\section*{Plane-wave convergence and the smoothness of the potential}

\textbf{Conventions.} Hartree atomic units are used. A crystal of cell volume $\Omega$ has a real, bounded, local potential $V(\mathbf r)=\sum_{\mathbf G}V(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, and $G=|\mathbf G|$. The state $\psi=\sum_{\mathbf G}c(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, with $\sum|c|^2=1$, is the lowest one at $\mathbf k=0$, and $E$ is its energy. The basis keeps $G\le K_c$, and $E_K$ is the lowest energy expectation value in that basis.

\textbf{Result.} If $|V(\mathbf G)|\le CG^{-m}$ for $\mathbf G\ne0$, with $m\ge2$, then
\begin{equation}
|c(\mathbf G)|=O\!\left(G^{-(m+2)}\right),\qquad 0\le E_K-E=O\!\left(K_c^{-(2m-1)}\right). \label{eq:main}
\end{equation}
If the lowest radial derivative of the atomic potential that jumps at $r_c$ is the $n$-th, then, under the conditions of Problem 3,
\begin{equation}
m=n+2,\qquad E_K-E=O\!\left(K_c^{-(2n+3)}\right). \label{eq:jump}
\end{equation}
If $V$ is analytic for $|\mathrm{Im}\,\mathbf r|<d$, and bounded in every narrower strip, then
\begin{equation}
E_K-E=O\!\left(e^{-2d'K_c}\right)\quad\text{for every } d'<d. \label{eq:exp}
\end{equation}
The $s$ component of a Kerker pseudopotential, used as a local potential, has $n=1$ when its slope jumps at $r_c$. Its error bound then falls as $K_c^{-5}$.

\subsection*{Problem 1. From discarded coefficients to the energy error}
Let $T=\frac12\sum_{G>K_c}G^2|c(\mathbf G)|^2$ and $W=\sup|V-E|$. Show that, for $2T<K_c^2$,
\begin{equation}
0\le E_K-E\le T\,\frac{1+2W/K_c^2}{1-2T/K_c^2}. \label{eq:bound}
\end{equation}

\textbf{Solution.} Let $P$ project onto $G\le K_c$ and let $Q=1-P$. Since $(H-E)\psi=0$ and $P\psi=\psi-Q\psi$,
\begin{equation}
\langle P\psi|H-E|P\psi\rangle=\langle Q\psi|H-E|Q\psi\rangle\le T+W\|Q\psi\|^2 .
\end{equation}
Every discarded component has $G>K_c$, so $\|Q\psi\|^2\le2T/K_c^2$. The variational principle with the trial function $P\psi$, whose squared norm is $1-\|Q\psi\|^2$, gives the upper bound. The lower bound holds because $E$ is the lowest energy. For an isolated ion the sum over $\mathbf G$ becomes an integral and the argument is unchanged.

\subsection*{Problem 2. Algebraic decay}
Prove (\ref{eq:main}).

\textbf{Solution.} The secular equation reads
\begin{equation}
\left(\tfrac12G^2-E\right)c(\mathbf G)=-\sum_{\mathbf G'}V(\mathbf G-\mathbf G')\,c(\mathbf G'). \label{eq:sec}
\end{equation}
A bounded $V$ has square-summable coefficients, so by the Cauchy--Schwarz inequality the right side is bounded and $c=O(G^{-2})$. Now suppose $c=O(G^{-s})$ with $s\ge2$, and split the sum at $G'=G/2$.

For $G'\le G/2$ one has $|\mathbf G-\mathbf G'|\ge G/2$. This part is at most $2^mCG^{-m}\sum_{G'\le G/2}|c(\mathbf G')|$. The last sum is bounded for $s>3$, is $O(\ln G)$ for $s=3$ and is $O(G^{3-s})$ for $s<3$.

For $G'>G/2$ the Cauchy--Schwarz inequality gives a multiple of $\bigl(\sum_{G'>G/2}|c(\mathbf G')|^2\bigr)^{1/2}=O(G^{-(s-3/2)})$.

For $s\le3$ and $m\ge2$ the first part is no larger in order than the second. Division by $\frac12G^2-E$ therefore replaces $s$ by $\min(m+2,\,s+\frac12)$. Finitely many passes reach $s=m+2$.

The density of reciprocal-lattice vectors is uniform, so $T$ is bounded by a constant times
\begin{equation}
\int_{K_c}^\infty G^2\,G^2\,G^{-2(m+2)}\,dG=\frac{K_c^{-(2m-1)}}{2m-1},
\end{equation}
and (\ref{eq:bound}) completes the proof.

\subsection*{Problem 3. A jump in the $n$-th radial derivative}
Let $V$ be a sum of equal spherical potentials $v(r)$ centred on the atoms, and let $f=rv$. Assume that $f$ is bounded and smooth on either side of $r_c$ with integrable derivatives, and that its even derivatives at $r=0$ vanish through order $n$, the function itself included. Let $\Delta_n=v^{(n)}(r_c^+)-v^{(n)}(r_c^-)$ be the lowest non-zero jump. Prove (\ref{eq:jump}).

\textbf{Solution.} The transform is
\begin{equation}
\hat v(G)=\frac{4\pi}{G}\int_0^\infty f(r)\sin(Gr)\,dr ,
\end{equation}
where a Coulomb tail is given a factor $e^{-\eta r}$ with $\eta\to0^+$. Write the sine as $\mathrm{Im}\,e^{iGr}$ and integrate by parts $n+1$ times. Each integration supplies a factor $i/G$. The terms at the origin vanish through the order needed, and $f^{(n)}$ jumps by $r_c\Delta_n$. Hence
\begin{equation}
\hat v(G)=\frac{4\pi r_c\Delta_n}{G^{n+2}}\sin\!\left(Gr_c+\frac{(n+1)\pi}{2}\right)+O\!\left(G^{-(n+3)}\right). \label{eq:tail}
\end{equation}
With $N$ atoms per cell, $|V(\mathbf G)|\le N|\hat v(G)|/\Omega$ for $\mathbf G\neq0$. Thus $m=n+2$, and $2m-1=2n+3$.

\subsection*{Problem 4. An analytic potential}
Prove (\ref{eq:exp}).

\textbf{Solution.} Choose $d_1<d_2<d$. In $V(\mathbf G)=\Omega^{-1}\int V e^{-i\mathbf G\cdot\mathbf r}d^3r$ shift $\mathbf r$ by $-id_2\mathbf G/G$. Periodicity cancels the side faces, so $|V(\mathbf G)|\le Me^{-d_2G}$.

Let $b(\mathbf G)=|c(\mathbf G)|e^{d_1\min(G,L)}$, which is bounded for finite $L$. Since $\min(G,L)\le\min(G',L)+|\mathbf G-\mathbf G'|$, equation (\ref{eq:sec}) gives
\begin{equation}
\left(\tfrac12G^2-E\right)b(\mathbf G)\le B\sup b,\qquad B=M\sum_{\mathbf G}e^{-(d_2-d_1)G}.
\end{equation}
Take $g_0$ with $\frac12g_0^2-E\ge2B$. Beyond $g_0$, $b\le\frac12\sup b$, so $\sup b\le e^{d_1g_0}$ for every $L$. Letting $L\to\infty$ gives $|c(\mathbf G)|\le e^{d_1g_0}e^{-d_1G}$.

Then $T=O(K_c^4e^{-2d_1K_c})$. For given $d'<d$ choose $d_1$ between $d'$ and $d$. The power is then absorbed, and (\ref{eq:bound}) yields (\ref{eq:exp}).

\subsection*{Problem 5. A Kerker pseudopotential for a silicon-like ion}
A one-electron model stands in for the silicon ion. Its assumed charge is 4, so the reference potential is $-4/r$. The reference state is the $2s$ state with $E=-2$ and, up to an overall sign,
\begin{equation}
u_{\rm ref}(r)=4\sqrt2\,r(2r-1)e^{-2r}.
\end{equation}
The assumed core radius is $r_c=$ 1. Inside it, Kerker's form for $l=0$ is
\begin{equation}
u(r)=r\,e^{p(r)},\qquad p(r)=\alpha r^4+\beta r^3+\gamma r^2+\delta .
\end{equation}
The function and its first two derivatives are continuous at $r_c$, and the norm inside $r_c$ is conserved. Find the convergence law and its leading coefficient for the isolated ion.

\textbf{Solution.} \emph{Matching.} At $r=1$ the reference function has $u'/u=1$ and $u''/u=-4$. This requires $p'(1)=0$ and $p''(1)=-4$, hence
\begin{equation}
\beta=-\frac{4+8\alpha}{3},\qquad \gamma=2+2\alpha .
\end{equation}
Continuity of $u$ fixes $\delta$, and norm conservation fixes $\alpha$ through
\begin{equation}
\int_0^1r^2e^{2[p(r)-p(1)]}dr=\int_0^1r^2(2r-1)^2e^{4-4r}dr .
\end{equation}
The solution is $\alpha=$ −2.07.

\emph{Order of the jump.} Inverting the radial equation inside $r_c$ gives
\begin{equation}
v(r)=E+\tfrac12p''+\tfrac12p'^2+\frac{p'}{r}.
\end{equation}
Continuity of $u''$ makes $v$ continuous. The slope is $4$ just outside $r_c$ and $4\alpha-8$ just inside, so
\begin{equation}
\Delta_1=12-4\alpha .
\end{equation}
This equals 20.3 hartree/bohr, which is not zero, so $n=1$. The product $rv$ vanishes at the origin, as Problem 3 requires for $n=1$. Therefore $m=3$, and a crystal built from this local potential has $E_K-E=O(K_c^{-5})$.

\emph{Leading coefficient.} The pseudofunction has no node, so it is the lowest state of $v$, and (\ref{eq:bound}) applies. Let $S(G)=\int_0^\infty u\sin(Gr)\,dr$. Since $u''=2(v-E)u$, the third derivative of $u$ jumps by $J=2\Delta_1u(1)$. Four integrations by parts, with $u(0)=u''(0)=0$, give
\begin{equation}
S(G)=\frac{J\sin G}{G^4}+\frac1{G^4}\int_0^\infty u''''\sin(Gr)\,dr ,
\end{equation}
where $u''''$ is taken piecewise and the last integral is $O(1/G)$. The discarded kinetic energy is
\begin{equation}
T=\frac1\pi\int_{K_c}^\infty G^2S^2\,dG=\frac{J^2}{10\pi K_c^5}\left[1+O(K_c^{-1})\right],
\end{equation}
because $\sin^2G$ averages to $\frac12$. By (\ref{eq:bound}), $T$ is also the leading term of the upper bound on $E_K-E$.

The wave number $G$ is varied in the plot of $G^4S(G)$, with the ion charge fixed at 4 and the core radius at 1 bohr. The full transform differs clearly from the leading term $J\sin G$ at small $G$ and draws closer to it as $G$ grows, since the remainder is $O(1/G)$. The leading oscillation keeps its amplitude $J$, which is the $G^{-4}$ decay of $S$ behind the $K_c^{-5}$ law.

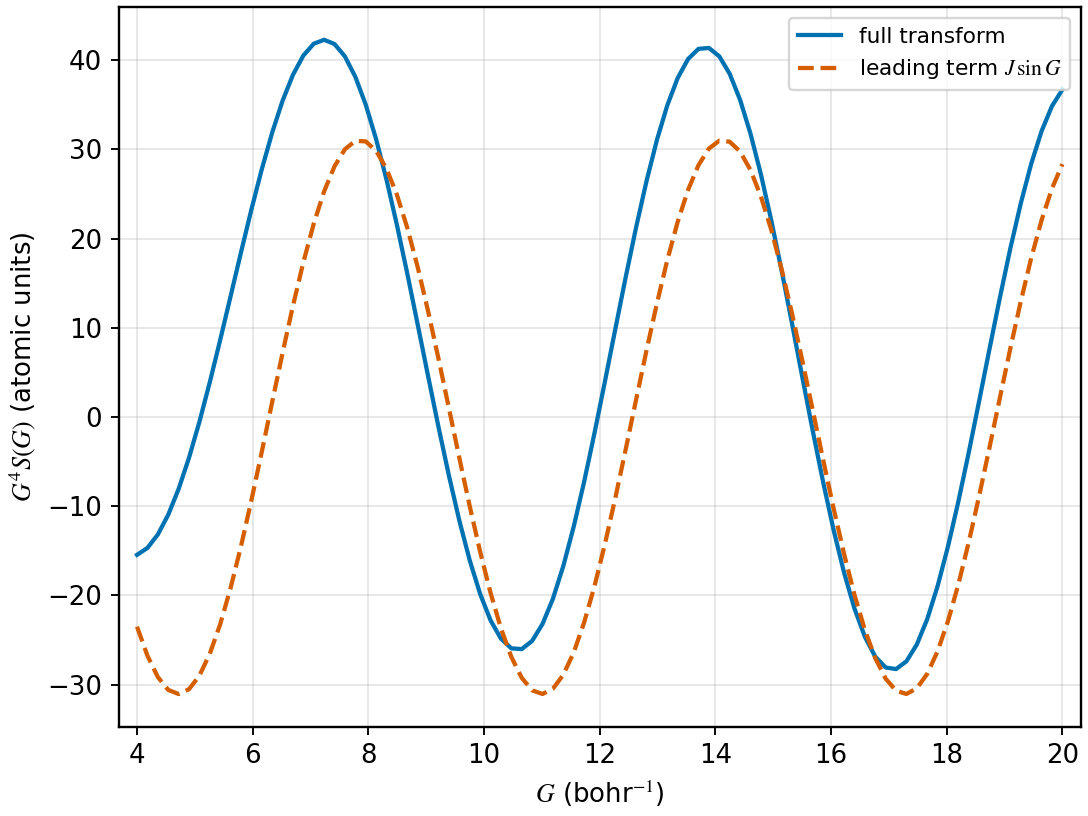

\emph{Numbers of the model.} Here $J^2/(10\pi)=$ 30.7 in atomic units. At $K_c=$ 20 bohr$^{-1}$ the leading term is 0.261 meV, and at $K_c=$ 40 bohr$^{-1}$ it is 0.00815 meV. Doubling $K_c$ multiplies the cutoff energy $\frac12K_c^2$ by 4 and divides the leading term by 32.0.